Stratonovich–Weyl kernels for the symmetric states of an ion string

Setting and conventions

I take a string of N ⁴⁰Ca⁺ ions, keep two internal levels ↑ and ↓ of each, and assume that the internal state lies in the subspace symmetric under exchange of the ions. This subspace carries spin j = N/2 and has dimension 2j+1 = N+1. In its basis state |jm⟩, j+m ions are in ↑. I want to represent each operator on it by a function on the unit sphere, so that traces become integrals.

Angular momenta are in units of ħ. Clebsch–Gordan coefficients ⟨j₁m₁; j₂m₂|JM⟩ and spherical harmonics Y_KQ have Condon–Shortley phases, P_K is a Legendre polynomial, and C(N,k) is a binomial coefficient. The unit vector n has polar angles θ and φ, and z is the north pole. I define the rotation, coherent state, projector and measure

R(n) = exp(−iφJ_z) exp(−iθJ_y),   |n⟩ = R(n)|jj⟩,

Π(n) = |n⟩⟨n|,   dμ = ((2j+1)/4π) sin θ dθ dφ.

The tensor operators, for K = 0, …, 2j and Q = −K, …, K, are

T_KQ = √(d_K/(2j+1)) Σ_mm′ ⟨jm; KQ|jm′⟩ |jm′⟩⟨jm|,   (1)

where d_K = 2·K+1 is the number of components of rank K. They form an orthonormal operator basis under the product Tr(A†B). A rotation g, represented by U(g), takes T_KQ to U T_KQ U† = Σ_Q′ T_KQ′ D^K_Q′Q(g), where D^K is the Wigner rotation matrix.

A kernel Δ_s(n), labelled by a real number s, assigns to an operator A the symbol A_s(n) = Tr[AΔ_s(n)]. The Stratonovich–Weyl properties are:

(a) Covariance: Δ_s(gn) = U(g) Δ_s(n) U(g)†.

(b) Reality: Δ_s(n)† = Δ_s(n).

(c) Normalisation: ∫dμ Δ_s(n) = 1, so that ∫dμ A_s = Tr A.

(d) Traciality: Tr(AB) = ∫dμ A_s B_(−s) for all A and B.

I shall reach by two routes the family

Δ_s(n) = √(4π/(2j+1)) Σ_KQ c_K^(−s) T_KQ Y*_KQ(n),   (2)

c_K = ⟨jj; K0|jj⟩ = (2j)! √[(2j+1)/((2j−K)! (2j+K+1)!)].   (3)

Route 1: solving the postulates in the multipole basis

Here I treat (a)–(d) as equations for an unknown kernel.

Rotations about z leave the north pole fixed, so by (a) the operator Δ_s(z) commutes with J_z. Since [J_z, T_KQ] = Q T_KQ, its components with Q ≠ 0 vanish, and I can write

Δ_s(z) = Σ_K √(d_K/(2j+1)) f_K(s) T_K0

with unknown numbers f_K(s). I carry this to the point n with R(n). Using D^K_Q0(φ,θ,0) = √(4π/d_K) Y*_KQ(n), I get

Δ_s(n) = √(4π/(2j+1)) Σ_KQ f_K(s) T_KQ Y*_KQ(n).   (4)

Conversely, every kernel of this form is covariant, because two rotations that take z to n differ by a rotation about z.

Each T_K0 is a real diagonal matrix, and these matrices are linearly independent. Property (b) therefore holds if and only if every f_K(s) is real.

When I integrate (4) over the sphere, the terms with K > 0 drop out. With T_00 = 1/√(2j+1) and Y_00 = 1/√(4π), what remains is f_0(s) times the identity. Property (c) thus gives f_0(s) = 1.

For traciality I expand A = Σ A_KQ T_KQ, where A_KQ = Tr(T_KQ† A). Inserting the adjoint of (4), which equals (4), into the definition of the symbol gives

A_s(n) = √(4π/(2j+1)) Σ_KQ f_K(s) A_KQ Y_KQ(n).   (5)

The symbol of A† is the complex conjugate of this. I apply (d) to the pair A†, B. The prefactors cancel against the one in dμ, and orthonormality of the harmonics and of the T_KQ turns the two sides into

Σ_KQ A*_KQ B_KQ = Σ_KQ f_K(s) f_K(−s) A*_KQ B_KQ.

The coefficients are arbitrary, so (d) is equivalent to

f_K(s) f_K(−s) = 1 for K = 0, …, 2j.   (6)

At s = 0 this says f_K(0) = ±1. With f_0 fixed, there are 2^N self-dual kernels, one for each choice of signs. At s ≠ 0, equation (6) pairs s with −s but leaves the size of f_K free. To single out (2) I add two conditions.

(e) Anchor: Δ_(−1)(n) = Π(n).

(f) Uniform steps: each f_K(s) is continuous in s, and the factor f_K(s+t)/f_K(s) by which a step t changes the rank-K part of a symbol is independent of s.

The projector Π(n) is covariant, so it has the form (4). I read off its coefficients at the north pole, using (1):

f_K(−1) = √((2j+1)/d_K) ⟨jj|T_K0|jj⟩ = ⟨jj; K0|jj⟩ = c_K.

To evaluate c_K I use Racah's formula, which for these arguments reads

⟨jm; K0|jm⟩ = √[(2j+1)(2j−K)!/(2j+K+1)!] (j+m)! (j−m)! × Σ_r (−1)^r C(K,r)²/[(j−m−r)! (j+m−K+r)!].

The sum runs over the integers r from 0 to K for which no factorial has a negative argument. At m = j the single term r = 0 survives and equals 1/(2j−K)!. Multiplying it by the prefactor gives (3), which is positive.

By (6), f_K(s) has no zero. It is continuous and positive at s = −1, so it is positive for every s, and the signs at s = 0 are all +1. Condition (f) then becomes f_K(s+t) = f_K(s) f_K(t). Thus ln f_K is a continuous additive function, which by Cauchy's theorem on that functional equation is linear. Its value at s = −1 fixes the slope, and f_K(s) = c_K^(−s). Inserted into (4), this is (2).

Finally, since (d) holds for every B, it gives the inversion formula

A = ∫dμ A_s(n) Δ_(−s)(n).   (7)

The symbol A_(−1)(n) = ⟨n|A|n⟩ is the Husimi Q function. At s = 1, equation (7) reads A = ∫dμ A_1 Π, so A_1 is the P function, the weight in an expansion over coherent projectors. The self-dual symbol A_0 is the Wigner function.

Route 2: powers of the coherent-state overlap operator

Now I start from the coherent states and impose none of (a)–(d). I introduce Schwinger bosons a and b, with a†a counting the ions in ↑ and b†b those in ↓. Then J_+ = a†b and J_z = (a†a − b†b)/2. The coherent state puts every ion in the same superposition:

|n⟩ = (αa† + βb†)^N |0⟩/√(N!),

α = cos(θ/2) exp(−iφ/2),   β = sin(θ/2) exp(iφ/2).

Its amplitude for k ions in ↑ is √C(N,k) α^k β^(N−k). I put u = |α|², so that dμ = (N+1) du dφ/2π. The integral over φ removes the off-diagonal elements of ∫dμ Π. The diagonal ones are (N+1) C(N,k) ∫₀¹ u^k (1−u)^(N−k) du, and Euler's beta integral makes each equal to 1. Hence

∫dμ Π(n) = 1.   (8)

The overlap of two projectors is

Tr[Π(n)Π(n′)] = |α*α′ + β*β′|^(4j) = ((1 + n·n′)/2)^N.

I use it as the kernel of an integral operator G on functions h on the sphere:

(Gh)(n) = ∫dμ(n′) ((1 + n·n′)/2)^N h(n′).

If A = ∫dμ hΠ, then ⟨n|A|n⟩ = (Gh)(n). So G turns a P function into a Q function, and I shall build the family from its fractional powers.

The kernel of G depends on the two directions through n·n′ alone. By the Funk–Hecke theorem each Y_KQ is an eigenfunction, with eigenvalue

λ_K = ((N+1)/2) ∫₋₁¹ ((1+x)/2)^N P_K(x) dx = (N+1) ∫₀¹ u^N P_K(2u−1) du.

Rodrigues' formula gives P_K(2u−1) = (1/K!) (d/du)^K [u^K (u−1)^K]. I integrate by parts K times; the boundary terms vanish because the bracket has zeros of order K at both ends. For K > N the Kth derivative of u^N is zero, and λ_K = 0. For K ≤ N,

λ_K = (N+1) C(N,K) ∫₀¹ u^N (1−u)^K du = N! (N+1)!/[(N−K)! (N+K+1)!].   (9)

In particular λ_0 = 1. On the space of functions spanned by the harmonics with K ≤ N, which I call the band, G is positive definite. Its real powers are defined there by the positive numbers λ_K^t.

Next I form the operators V_KQ = ∫dμ Y_KQ Π. Their inner products are matrix elements of G:

Tr(V_KQ† V_K′Q′) = ∫dμ Y*_KQ (G Y_K′Q′) = ((N+1)/4π) λ_K δ_KK′ δ_QQ′.

For K > N the norm is zero, so V_KQ = 0. For K ≤ N the operators

E_KQ = √(4π/((N+1)λ_K)) V_KQ

are orthonormal. There are (N+1)² of them, so they form a basis. The harmonic expansion of the projector, Π = (4π/(N+1)) Σ V_KQ Y*_KQ, becomes

Π(n) = √(4π/(N+1)) Σ_KQ √λ_K E_KQ Y*_KQ(n).

Every matrix element of Π(n) therefore lies in the band. Letting G act on these matrix elements, I define

Δ_s = G^(−(1+s)/2) Π = √(4π/(N+1)) Σ_KQ λ_K^(−s/2) E_KQ Y*_KQ.   (10)

The four properties now follow as theorems. The powers of G commute with rotations and with complex conjugation, so Δ_s inherits (a) and (b) from Π. They leave the K = 0 part unchanged, so (8) gives (c).

For (d), I use that the V_KQ span all operators. Any A can thus be written as ∫dμ hΠ with h in the band. Then A_(−1) = Gh, and (10) gives A_s = G^((1−s)/2) h, so h = A_1. Taking the trace with B, and moving a power of the real symmetric operator G from one factor to the other, I find

Tr(AB) = ∫dμ A_1 B_(−1) = ∫dμ [G^((1−s)/2) A_1] [G^(−(1−s)/2) B_(−1)] = ∫dμ A_s B_(−s).

It remains to express (10) in the basis (1). Because Π is covariant, the E_KQ rotate among themselves as the Y_KQ do. By the Wigner–Eckart theorem E_KQ = η_K T_KQ, and |η_K| = 1 since both sets are normalised. To find η_K I evaluate ⟨n|V_K0|n⟩ = λ_K Y_K0(n) at the north pole and compare with (1):

⟨jj|E_K0|jj⟩ = √(d_K/(N+1)) √λ_K,

⟨jj|T_K0|jj⟩ = √(d_K/(N+1)) ⟨jj; K0|jj⟩.

The Condon–Shortley convention makes the last coefficient positive. Hence η_K = 1 and ⟨jj; K0|jj⟩ = √λ_K. With N = 2j, equation (9) becomes (3) and equation (10) becomes (2), without use of Racah's formula.

The bosons also show in what sense s labels an ordering. For K ≤ N, the operator J_+^K can be written in normal order as (a†)^K b^K or in antinormal order as b^K (a†)^K. Acting on an N-boson coherent state, a and b give √N α and √N β times the state with N−1 bosons. The normal form therefore yields

(J_+^K)_(−1) = [N!/(N−K)!] (α*β)^K.

In the antinormal form I insert (8), written for N+K bosons, between the two factors. This yields an integral over Π with the weight

(J_+^K)_1 = [(N+K+1)!/(N+1)!] (α*β)^K.

The function (α*β)^K = ((sin θ)/2)^K exp(iKφ) is a multiple of Y_KK, and the ratio of the two coefficients is λ_K, as (9) requires. Normal order thus gives the Q function and antinormal order the P function. The coefficient in the Wigner function is the geometric mean of the two.

The common result on the ion string

By (1) and (2), the kernel at the north pole is diagonal, with eigenvalues

w_m(s) = Σ_K (d_K/(N+1)) c_K^(−s) ⟨jm; K0|jm⟩.

For one ion this gives Δ_s(n) = (1 + 3^((1+s)/2) n·σ)/2, with σ the Pauli matrices. For any N, covariance gives the symbol of a density operator ρ as

ρ_s(n) = Σ_m w_m(s) p_m(n),   p_m(n) = ⟨jm|R(n)† ρ R(n)|jm⟩.

Here p_m(n) is the probability of counting j+m ions in ↑ after the collective rotation R(n)†; I assume both rotation and counting to be free of error. One set of probabilities then yields every member of the family.

For N = 4 ions, equation (3) gives c_0 = 1, c_1 = 0.816, c_2 = 0.535, c_3 = 0.267 and c_4 = 0.0891. At s = −1 the weight is 1 for all ions in ↑ and 0 for the other counts. The Wigner and P weights are:

4 ions in ↑:   w(0) = 1.759,   w(1) = 5.0
3 ions in ↑:   w(0) = -1.212,   w(1) = -10.0
2 ions in ↑:   w(0) = 0.628,   w(1) = 10.0
1 ion in ↑:   w(0) = -0.205,   w(1) = -5.0
0 ions in ↑:   w(0) = 0.031,   w(1) = 1.0

Each set sums to Tr Δ_s = 1.

I apply this to the Greenberger–Horne–Zeilinger state (|jj⟩ + |j,−j⟩)/√2. The diagonal part of its density operator is [Π(z) + Π(−z)]/2, in which the odd ranks cancel. The coherence |jj⟩⟨j,−j| raises m by N, so it has pure rank K = N. Its Q function is (α*β)^N, and by (5) its symbol at any s is c_N^(−(1+s)) times that. Since (3) gives c_N² = 1/C(4j+1,N),

ρ_s(n) = Σ_(K even) (d_K/(N+1)) c_K^(1−s) P_K(cos θ) + F_s sin^N θ cos Nφ,

F_s = C(4j+1,N)^((1+s)/2)/2^N.

For N = 4 the fringe amplitude F_s is 0.0625 in the Q function, 0.702 in the Wigner function and 7.875 in the P function. On the equator the Q function falls to zero, while the Wigner function falls to −0.709 and the P function to −7.50. In ∫dμ ρ_s ρ_(−s) the powers of c_K that depend on s cancel rank by rank. The diagonal part and the fringe each contribute 1/2, and their sum is Tr ρ² = 1, as (d) demands for a pure state.

The trough of the fringe deepens with s but stays at φ = π/N, as the plot of the three symbols over one period on the equator shows for N = 4 ions. The Q function only touches zero there, while the Wigner and P functions are negative. Each unit step in s multiplies the fringe amplitude by the same factor 1/c_N = 11.2, an instance of the uniform steps (f).

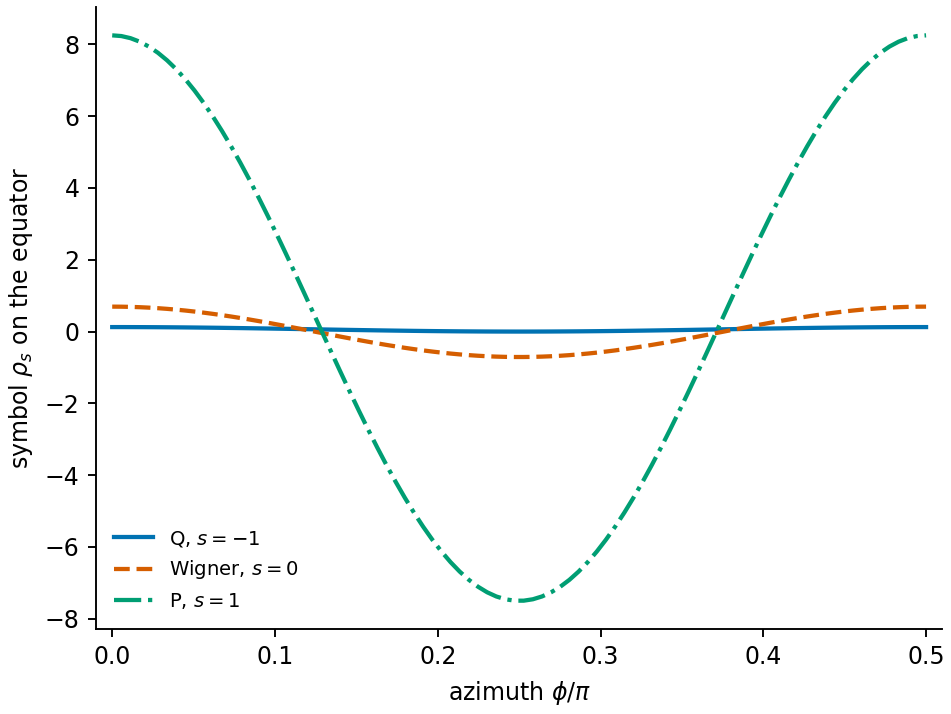

What each route assumes

Both routes assume a single irreducible spin j, symbols linear in the operator, the measure dμ and the stated phases. For the string this means two levels per ion and a density operator supported in the symmetric subspace. No level energy, coupling or other property of ⁴⁰Ca⁺ enters.

Route 1 takes (a)–(d) as postulates and uses the completeness and rotation law of the T_KQ. From these it classifies all admissible kernels: they are (4) with real f_K, f_0 = 1 and the constraint (6). The coefficients c_K enter through the additional anchor (e), which fixes s = −1 and, by duality, s = 1; their closed form comes from Racah's formula. Continuity in s fixes the signs at s = 0. The uniform steps in (f) fix the remaining values of s, and they are a separate premise: f_K(s) = c_K^(−s³) is continuous and satisfies (a)–(e) as well.

Route 2 takes the boson form of the coherent states and defines the family by positive powers of G. Its tools are the Funk–Hecke theorem, Rodrigues' formula and the beta integral, with the Wigner–Eckart theorem used at the end to identify the basis. It proves (a)–(d) and computes c_K, but it constructs one family and does not prove uniqueness. It also takes the P function to lie in the band. Since V_KQ = 0 for K > N, adding such harmonics to a weight leaves the operator unchanged, and the restriction to the band selects one weight.

The additional premises of the two routes correspond. Starting from Π in Route 2 is the anchor (e), and the law G^t G^t′ = G^(t+t′) supplies the uniform steps of (f). The 2^N self-dual kernels of Route 1 come from the square roots of G that have eigenvalue +c_K or −c_K on each rank K ≥ 1 and eigenvalue 1 on the constants. The positive root gives the Wigner kernel in (2).